\section*{Conventions and statement}

\paragraph{Which index is the source.}
A jump process on the states $1,\dots,N$, with $2\le N<\infty$, has a column vector $p$ of probabilities that obeys
\begin{equation}\label{eq:master}
\dot p=Wp,\qquad W_{ij}\ge 0\quad(i\ne j),\qquad W_{jj}=-q_j,\qquad q_j=\sum_{i\ne j}W_{ij}.
\end{equation}
Here $W_{ij}$ is the constant rate of the jump from $j$ to $i$, and the largest escape rate $q=\max_j q_j$ is taken to be positive. The columns of $W$ sum to zero, so those of the propagator $P(t)=e^{Wt}$ sum to one. A stationary state is a probability vector with $Wp=0$.

\paragraph{What ``closed'' means.}
State $i$ is reachable from $j$ if $i=j$ or a chain of jumps with positive rates leads from $j$ to $i$. Mutually reachable states form a communicating class, which is closed if no jump leaves it. $W$ is irreducible if all states form one class. Call the closed classes $C_1,\dots,C_m$ and the set of remaining states $T$. A chain that leaves a class cannot return, and the classes are finite in number, so some closed class is reachable from every state. The block of $W$ on a closed class is itself an irreducible rate matrix, or the number zero if the class has one state.

\paragraph{What is to be proved.}
\begin{enumerate}
\item[(a)] If $W$ is irreducible, $P_{ij}(t)>0$ for all $i,j$ and $t>0$.
\item[(b)] If $W$ is irreducible, zero is an algebraically simple eigenvalue, and its eigenvector can be normalised to a stationary state $\pi$ with all $\pi_i>0$.
\item[(c)] Every eigenvalue satisfies $|\lambda+q|\le q$, and every nonzero one has a negative real part.
\item[(d)] The kernel of $W$ has dimension $m$. Each closed class $C_\mu$ carries one stationary state $\pi^{(\mu)}$, and the stationary states of $W$ are the convex combinations of these.
\end{enumerate}
The second half of (c) follows from the first, because squaring $|\lambda+q|\le q$ gives
\begin{equation}\label{eq:real}
\operatorname{Re}\lambda\le-\frac{|\lambda|^2}{2q}.
\end{equation}

\section*{First derivation: uniformisation and contraction}

\paragraph{Removing the negative diagonal.}
The matrix $M=I+W/q$ has nonnegative entries and unit column sums. Since $I$ commutes with $M$,
\begin{equation}\label{eq:unif}
P(t)=e^{-qt}e^{qtM}=e^{-qt}\sum_{n=0}^{\infty}\frac{(qt)^n}{n!}\,M^n .
\end{equation}
No term has a negative entry. A chain of $n$ jumps from $j$ to $i$ makes $(M^n)_{ij}>0$, and without any chain this entry vanishes for all $n$. For $t>0$, therefore, $P_{ij}(t)>0$ if and only if $i$ is reachable from $j$. This proves (a).

\paragraph{Where the disc comes from.}
In the norm $\|v\|=\sum_i|v_i|$, the triangle inequality and the unit column sums give $\|Mv\|\le\|v\|$. If $Wv=\lambda v$, then $Mv=(1+\lambda/q)v$, so $|1+\lambda/q|\le1$. This proves (c).

\paragraph{Why positivity contracts.}
Let $W$ be irreducible, fix $\tau>0$, and write $P=P(\tau)$. Define
\begin{equation}\label{eq:eps}
b_i=\min_j P_{ij}>0,\qquad \epsilon=\sum_i b_i,\qquad 0<\epsilon\le1 .
\end{equation}
Let $V_0$ be the space of complex vectors whose components sum to zero. For $v\in V_0$, subtracting $b_i$ from row $i$ of $P$ leaves $Pv$ unchanged, and so
\begin{equation}\label{eq:contract}
\|Pv\|\le\sum_j|v_j|\sum_i(P_{ij}-b_i)=(1-\epsilon)\|v\| .
\end{equation}
Differences of probability vectors lie in $V_0$. Thus $P$ is a contraction of the closed set of probability vectors, and Banach's theorem gives a unique fixed point $\pi$, with $\pi_i=\sum_jP_{ij}\pi_j\ge b_i>0$.

\paragraph{Why one time step suffices.}
For any $t\ge0$, $P(t)$ commutes with $P$, so $P(t)\pi$ is also a probability vector fixed by $P$. Uniqueness gives $P(t)\pi=\pi$, and differentiation at $t=0$ gives $W\pi=0$.

\paragraph{Why there is no Jordan block.}
The whole space is the direct sum of $V_0$ and the line through $\pi$, and $W$ maps each into itself. A vector $v\in V_0$ with $Wv=0$ has $Pv=v$, so $v=0$ by \eqref{eq:contract}. Hence $W$ is invertible on $V_0$, and its characteristic polynomial contains the factor $\lambda$ once. This proves (b). The other eigenvalues have their eigenvectors in $V_0$, where \eqref{eq:contract} gives $|e^{\lambda\tau}|\le1-\epsilon$. It follows that $\epsilon<1$ and
\begin{equation}\label{eq:gap}
\operatorname{Re}\lambda\le\frac{\ln(1-\epsilon)}{\tau}\qquad(\lambda\ne0).
\end{equation}

\paragraph{Why the states outside closed classes empty.}
Now let $W$ be arbitrary, with $T$ not empty. Every state of $T$ reaches a closed class, so by \eqref{eq:unif} the column sums of the block of $P$ on $T$ are at most $1-\eta$ for some $\eta>0$. Nothing enters $T$ from a closed class. For a kernel vector $v$, the equation $Pv=v$ therefore gives $\|v_T\|\le(1-\eta)\|v_T\|$, so its part $v_T$ on $T$ vanishes. With $T$ empty or not, $Wv=0$ then splits into the closed blocks, and (b) gives $v=\sum_\mu w_\mu\pi^{(\mu)}$. The supports are disjoint, so this is a probability vector if and only if the $w_\mu$ are nonnegative and sum to one. This proves (d).

\section*{Second derivation: maximum principle and cofactors}

\paragraph{Why the transpose helps.}
The matrix $L=W^{\mathsf T}$ has the same eigenvalues and rank as $W$, and it acts through differences:
\begin{equation}\label{eq:L}
(Lf)_j=\sum_{i\ne j}W_{ij}\,(f_i-f_j).
\end{equation}
At a maximum $j$ of a real vector $f$, every term is nonpositive. Hence $(Lf)_j\le0$, and equality forces every state one jump away from $j$ to share the maximum. At a minimum the inequality is reversed.

\paragraph{The disc from the largest component.}
Let $Lf=\lambda f$ with $f\ne0$, and choose $j$ with the largest $|f_j|$. From $(\lambda+q_j)f_j=\sum_{i\ne j}W_{ij}f_i$ follows $|\lambda+q_j|\le q_j$. Then
\begin{equation}
|\lambda+q|\le|\lambda+q_j|+(q-q_j)\le q ,
\end{equation}
which proves (c).

\paragraph{From the resolvent to the propagator.}
By (c), $sI-L$ is invertible for $s>0$. Suppose $(sI-L)f=g$ with all $g_j\ge0$. At a minimum of $f$ we have $sf_j=g_j+(Lf)_j\ge0$, so all components of $f$ are nonnegative. Thus $(sI-L)^{-1}$ and its transpose have nonnegative entries, and so has Euler's limit $P(t)=\lim_{n\to\infty}(I-Wt/n)^{-n}$.

\paragraph{Why the inequality is strict.}
Integrating \eqref{eq:master} with the factor $e^{q_it}$ gives
\begin{equation}\label{eq:integral}
P_{ij}(t)=\delta_{ij}e^{-q_it}+\sum_{k\ne i}W_{ik}\int_0^t e^{-q_i(t-u)}P_{kj}(u)\,du .
\end{equation}
All terms are nonnegative, and the first makes $P_{jj}>0$. If $P_{kj}>0$ at all positive times and $W_{ik}>0$, the integral makes $P_{ij}>0$ at all positive times. Induction along a chain of jumps proves (a).

\paragraph{Why the minors are positive.}
Let $S$ be a nonempty set of states, from each of which a state outside $S$ is reachable. Let $A_S$ be the submatrix of $-W$ with rows and columns in $S$. Suppose $(sI+A_S^{\mathsf T})f=0$ for some $s\ge0$ and real $f\ne0$. Extend $f$ by zero outside $S$ and choose its sign so that its maximum is positive. At a maximum $j$, which lies in $S$, we have $0\le sf_j=(Lf)_j\le0$. The maximum therefore spreads along every chain of jumps until it leaves $S$, where $f=0$: a contradiction. So $\det(sI+A_S)$ has no zero for $s\ge0$. It is positive for large $s$, and continuity gives
\begin{equation}\label{eq:minor}
\det A_S>0 .
\end{equation}

\paragraph{The eigenvector written out.}
Let $W$ be irreducible. If $Lf=0$, the maxima of the real and imaginary parts of $f$ spread to all states, so $f$ is constant. Since $\det W=0$, the adjugate $G=\operatorname{adj}(-W)$ obeys $GW=WG=0$. By $GW=0$ each row of $G$ is constant, and so equals its diagonal entry $D_i$. This entry is the minor of $-W$ with row and column $i$ deleted, which is positive by \eqref{eq:minor}. Now $WG=0$ and Jacobi's formula for the derivative of a determinant give
\begin{equation}\label{eq:pi}
\pi_i=\frac{D_i}{\sum_kD_k},\qquad
\frac{d}{d\lambda}\det(\lambda I-W)\Big|_{\lambda=0}=\operatorname{tr}G=\sum_kD_k>0 .
\end{equation}
Zero is thus a simple root, which proves (b).

\paragraph{Counting conserved quantities.}
For arbitrary $W$, the equations $Lf=0$ on a closed class involve no state outside it, so $f$ is constant on each $C_\mu$. On $T$ they read
\begin{equation}
(A_T^{\mathsf T}f_T)_j=\sum_{i\notin T}W_{ij}f_i ,
\end{equation}
and by \eqref{eq:minor} they have one solution for each choice of the $m$ constants. Hence $\dim\ker W=\dim\ker L=m$. The $m$ stationary states of the closed blocks, extended by zero, lie in $\ker W$ and have disjoint supports. They form a basis, and the probability vectors in their span are their convex combinations. This proves (d).

\paragraph{Which combination is reached.}
Let $h^{(\mu)}$ be the solution of $Lh=0$ that equals one on $C_\mu$ and zero on the other closed classes. Then $h^{(\mu)}\cdot p(t)$ is constant in time, and $h^{(\mu)}\cdot\pi^{(\nu)}=\delta_{\mu\nu}$. The entries of $P(t)$ lie between zero and one, which excludes a nontrivial Jordan block at zero. With (c), $p(t)$ therefore converges to a kernel vector:
\begin{equation}\label{eq:limit}
\lim_{t\to\infty}p(t)=\sum_\mu\bigl(h^{(\mu)}\cdot p(0)\bigr)\,\pi^{(\mu)} .
\end{equation}

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes use finitely many states, constant nonnegative jump rates and zero column sums. Neither assumes detailed balance or a diagonalisable $W$.

\paragraph{The first route.}
It uses the exponential series and Banach's theorem. Finiteness supplies a finite $q$ for the definition of $M$, and it makes the minima $b_i$ and the margin $\eta$ positive. Irreducibility enters through (a), from which (b) is deduced. The route also yields the relaxation bound \eqref{eq:gap}.

\paragraph{The second route.}
It uses Euler's limit, the adjugate identity, Jacobi's formula and the equality of row and column rank. Finiteness ensures that maxima are attained and determinants exist. Irreducibility enters through the spreading of a maximum and the induction along chains, and (b) and (d) are obtained without (a). The route also yields the formula \eqref{eq:pi} and the weights in \eqref{eq:limit}.

\section*{A four-state recombination centre}

\paragraph{The model.}
Take a model defect in a semiconductor that runs through the cycle $1\to2\to3\to4\to1$: electron capture, lattice relaxation, hole capture, and relaxation back. The assumed rates of these steps are $k_1=1$, $k_2=4$, $k_3=2$ and $k_4=3$, in ns$^{-1}$, and the reverse rates are assumed to be zero. Then
\begin{equation}\label{eq:model}
W=\begin{pmatrix}-k_1&0&0&k_4\\ k_1&-k_2&0&0\\ 0&k_2&-k_3&0\\ 0&0&k_3&-k_4\end{pmatrix},\qquad
\det(\lambda I-W)=\prod_i(\lambda+k_i)-\prod_ik_i .
\end{equation}

\paragraph{The irreducible case.}
The minors are $D_i=\prod_{j\ne i}k_j$, so $\pi_i\propto1/k_i$ and $\pi=(0.48,\,0.12,\,0.24,\,0.16)^{\mathsf T}$. The nonzero eigenvalues are $-5$ ns$^{-1}$ and $(-2.50\pm1.94\,\mathrm i)$ ns$^{-1}$. Their distances from $-q$ are 1 ns$^{-1}$ and 2.45 ns$^{-1}$, both smaller than $q=4$ ns$^{-1}$. For $\tau=1$ ns, \eqref{eq:eps} gives $\epsilon=0.788$. The bound \eqref{eq:gap} then requires decay rates of at least 1.55 ns$^{-1}$, and the slowest is 2.50 ns$^{-1}$.

The guaranteed rate $-\ln(1-\epsilon)/\tau$ stays below the slowest decay rate of 2.50 ns$^{-1}$ at every time step $\tau$, as the figure shows with the four rates $k_i$ held at their assumed values. For short steps the bound says little, because $P(\tau)$ is close to the identity and the row minima $b_i$ are small. It rises steeply once a step is long enough for several jumps, and for long steps it comes close to the true rate.

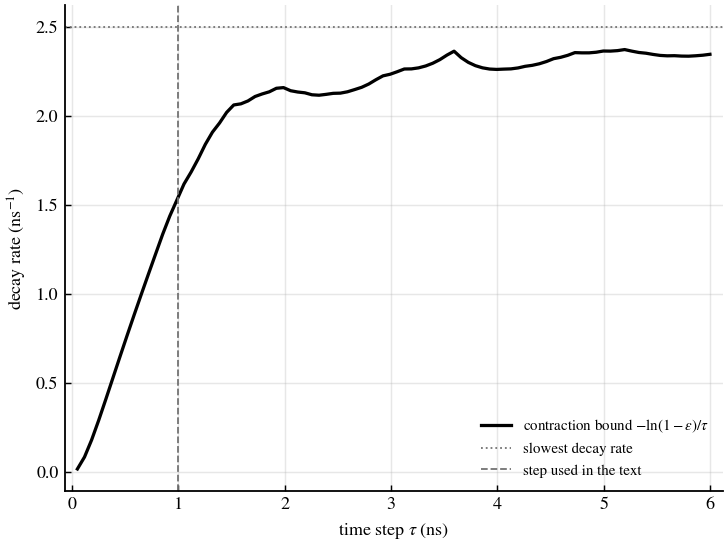

\paragraph{The rim of the disc is attained.}
If all four rates equal $k$, then \eqref{eq:model} gives $(\lambda+k)^4=k^4$. The eigenvalues $k(\mathrm i^{\,n}-1)$, $n=0,1,2,3$, all lie on the circle $|\lambda+q|=q$.

\paragraph{Switching off the captures.}
With $k_1=0$, the single closed class is $\{1\}$, and the stationary state $(1,0,0,0)^{\mathsf T}$ is unique but has zero entries. With $k_1=k_3=0$, the closed classes are $C_1=\{1\}$ and $C_2=\{3\}$, with $h^{(1)}=(1,0,0,1)^{\mathsf T}$ and $h^{(2)}=(0,1,1,0)^{\mathsf T}$. By \eqref{eq:limit} the defect ends in state 1 with probability $p_1(0)+p_4(0)$ and in state 3 with probability $p_2(0)+p_3(0)$.